# Channelled acceptance of a divergent beam in a harmonic axial channel

**Problem.** A beam of 60 keV As ions enters a model axial channel representing Ge ⟨110⟩. The beam is centred on the axis and has a Gaussian divergence of 1°, taken as its total root-mean-square angle $W$. Find the fraction $f$ that enters below the critical transverse energy, its limits, its scaling and its crossovers.

**Premises and conventions.**

- Each channel is a disc of radius $r_0$, and entry points are uniform over its area.
- The transverse potential is $U(r)=U_0r^2/r_0^2$. The barrier $U_0$ is independent of the beam energy $E$ and has the assumed value 200 eV. The numerical results therefore belong to the model.
- Angles are small, $W\ll1$, so an ion entering at angle $\psi$ to the axis has transverse energy $E_\perp=E\psi^2+U(r)$.
- An ion is accepted if $E_\perp<U_0\equiv E\psi_c^2$, which defines $\psi_c=\sqrt{U_0/E}$. Acceptance refers to the moment of entry.
- The angular density is $e^{-\psi^2/W^2}/(\pi W^2)$ in the plane of the two projected angles. Hence $\langle\psi^2\rangle=W^2$, and each projected angle has variance $W^2/2$.

## (a) Dimensional analysis

The inputs are two energies, $E$ and $U_0$, one length, $r_0$, and one angle, $W$. No other length is available to cancel $r_0$, so at fixed $U_0$ the fraction depends on $U_0/E$ and $W$.

The acceptance condition reduces these two numbers to one. With $\rho=r/r_0$ and $\eta=\psi/\psi_c$ it reads

$$\rho^2+\eta^2<1 .$$

The entry points are uniform in the unit disc, and the scaled beam has $\langle\eta^2\rangle=W^2/\psi_c^2$. The single control parameter is therefore

$$q=\frac{W^2}{\psi_c^2}=\frac{EW^2}{U_0},$$

the mean transverse kinetic energy divided by the barrier.

## (b) The fraction for any $q$

Uniform entry over the area makes $u=\rho^2$ uniform between 0 and 1. At given $u$, acceptance requires $\psi^2<\psi_c^2(1-u)$. Integrating the angular density over this disc of angles gives the probability

$$P(u)=1-e^{-(1-u)/q}.$$

Averaging over $u$ gives

$$f=\int_0^1P(u)\,du=1-q\left(1-e^{-1/q}\right).$$

Its derivative is

$$\frac{df}{dq}=-1+\left(1+\frac1q\right)e^{-1/q}<0,$$

because $e^x>1+x$ for $x>0$. The fraction falls steadily as $q$ grows, so each value of $f$ between 0 and 1 belongs to one $q$.

## (c) Narrow beam, $q\ll1$

Rearranging the result gives

$$f=1-q+q\,e^{-1/q}.$$

The leading loss is $q$. It arises near the rim of the channel: the lost fraction at $u$ is $e^{-(1-u)/q}$, which decays over a width $q$ in $u$. The correction to $1-q$ is positive and vanishes faster than any power of $q$, since $x^ne^{-x}\to0$ as $x=1/q\to\infty$.

## (d) Broad beam, $q\gg1$

Expanding the exponential in $1/q$ gives

$$f=\frac1{2q}-\frac1{6q^2}+\frac1{24q^3}-\dots,\qquad f\to\frac{\psi_c^2}{2W^2}.$$

The factor 1/2 is the mean of $1-u$: the central beam density $1/(\pi W^2)$ multiplies a mean accepted angular area $\pi\psi_c^2/2$. Together with the small-angle premise, this regime requires $U_0/E\ll W^2\ll1$.

For $y>0$, $y-y^2/2<1-e^{-y}<y$. Setting $y=(1-u)/q$ and integrating over $u$ gives bounds valid at every $q$:

$$\frac1{2q}\left(1-\frac1{3q}\right)<f<\frac1{2q}.$$

## (e) Crossovers

**Half acceptance.** Setting $f=1/2$ and $x=1/q$ gives $1-e^{-x}=x/2$. The nonzero solution is

$$\frac1{q_{1/2}}=2+W_0\left(-2e^{-2}\right),$$

where $W_0$ is the principal Lambert function. Thus $q_{1/2}=$ 0.628.

**Meeting of the leading forms.** The limits $f=1$ and $f=1/(2q)$ meet at $q=1/2$, where the full result is $(1+e^{-2})/2=$ 0.568.

$q$ is varied in the figure, which shows the full fraction $f$ with its two leading forms on logarithmic axes; since $f$ depends on $q$ alone, no other parameter has to be fixed. The full curve stays below both forms and bends smoothly from one to the other around their meeting point at $q=1/2$.

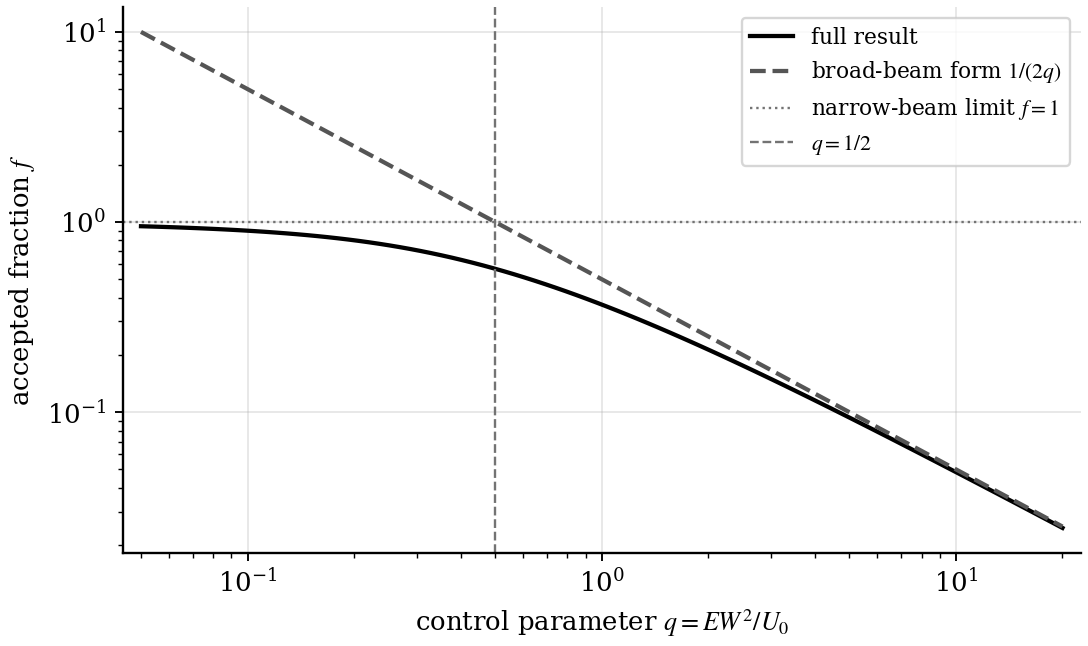

**Change of the better approximation.** The error of $1/(2q)$ minus the error of $1-q$, both taken as magnitudes, is $g(x)/x$ with

$$g(x)=\frac{x^2}{2}-x+1-2e^{-x}.$$

Here $g(0)=-1$, and $g'(x)=x-1+2e^{-x}$ has the minimum value $\ln2>0$. Hence $g$ has one positive root, at $q=$ 0.769. Below this $q$ the form $1-q$ is closer; above it $1/(2q)$ is closer. At the root each form misses $f$ by 0.210, while $f$ itself is 0.440.

**Width of the transition.** Let $\varepsilon$ be a tolerance relative to the limiting form. Since $1-f<q$, the form $f=1$ is safe for $q\le\varepsilon$. By the bounds in (d), $1/(2q)$ is safe for $q\ge1/(3\varepsilon)$. For $\varepsilon=$ 0.05 in this channel, these conditions mean $W\le$ 0.740° and $W\ge$ 8.54°.

## (f) Scaling with each parameter

Each row varies one parameter and holds the others at the values of the problem. In the last row the curvature $k=2U_0/r_0^2$ is fixed, so $U_0=kr_0^2/2$.

| Parameter | $q$ scales as | Narrow regime, $f\simeq1-q$ | Broad regime, $f\simeq1/(2q)$ | Half acceptance at |
|---|---|---|---|---|
| $W$ | $W^2$ | small $W$ | large $W$, $f\propto W^{-2}$ | 2.62° |
| $E$ | $E$ | small $E$ | large $E$, $f\propto E^{-1}$ | 412 keV |
| $U_0$ | $U_0^{-1}$ | large $U_0$ | small $U_0$, $f\propto U_0$ | 29.1 eV |
| $r_0$ at fixed $k$ | $r_0^{-2}$ | large $r_0$ | small $r_0$, $f\propto r_0^2$ | 0.382 of the original radius |

The local exponent joins the two regimes:

$$s=\frac{d\ln f}{d\ln q}=-\frac qf\left[1-\left(1+\frac1q\right)e^{-1/q}\right].$$

It tends to $-q$ for a narrow beam and to $-1+1/(3q)$ for a broad one. The exponents for $E$, $W$ and $U_0$ are $s$, $2s$ and $-s$.

## (g) Numbers for the model channel

1. The critical angle is $\psi_c=$ 3.31°.
2. The mean transverse kinetic energy is $EW^2=$ 18.3 eV, so $q=$ 0.0914.
3. The accepted fraction is $f=$ **0.909**. The exponential term contributes 1.62 × 10⁻⁶, so $1-q$ gives the same result to the figures shown.
4. The broad-beam form would give 5.47. This exceeds 1 and cannot be a fraction.
5. The local exponent is $s=$ −0.101. To first order, a small relative increase $\delta$ in $W$ changes $f$ by the relative amount $2s\delta$.

If the stated 1° were instead the root-mean-square value of each projected angle, $W^2$ and $q$ would double and $f$ would be 0.818. Halving the assumed barrier at the original $W$ has the same effect.

Changing the total divergence at fixed $E$ and $U_0$ takes the beam through the crossover:

| $W$ (degrees) | $q$ | $f$ | $1-q$ | $1/(2q)$ |
|---|---|---|---|---|
| 1 | 0.0914 | 0.909 | 0.909 | 5.47 |
| 2 | 0.366 | 0.658 | 0.634 | 1.37 |
| 4 | 1.46 | 0.276 | −0.462 | 0.342 |
| 8 | 5.85 | 0.0808 | −4.85 | 0.0855 |

**Final answer:** $f=1-q(1-e^{-1/q})$ with $q=EW^2/U_0$. The model beam lies on the narrow side of the crossover, with an accepted fraction of 0.909.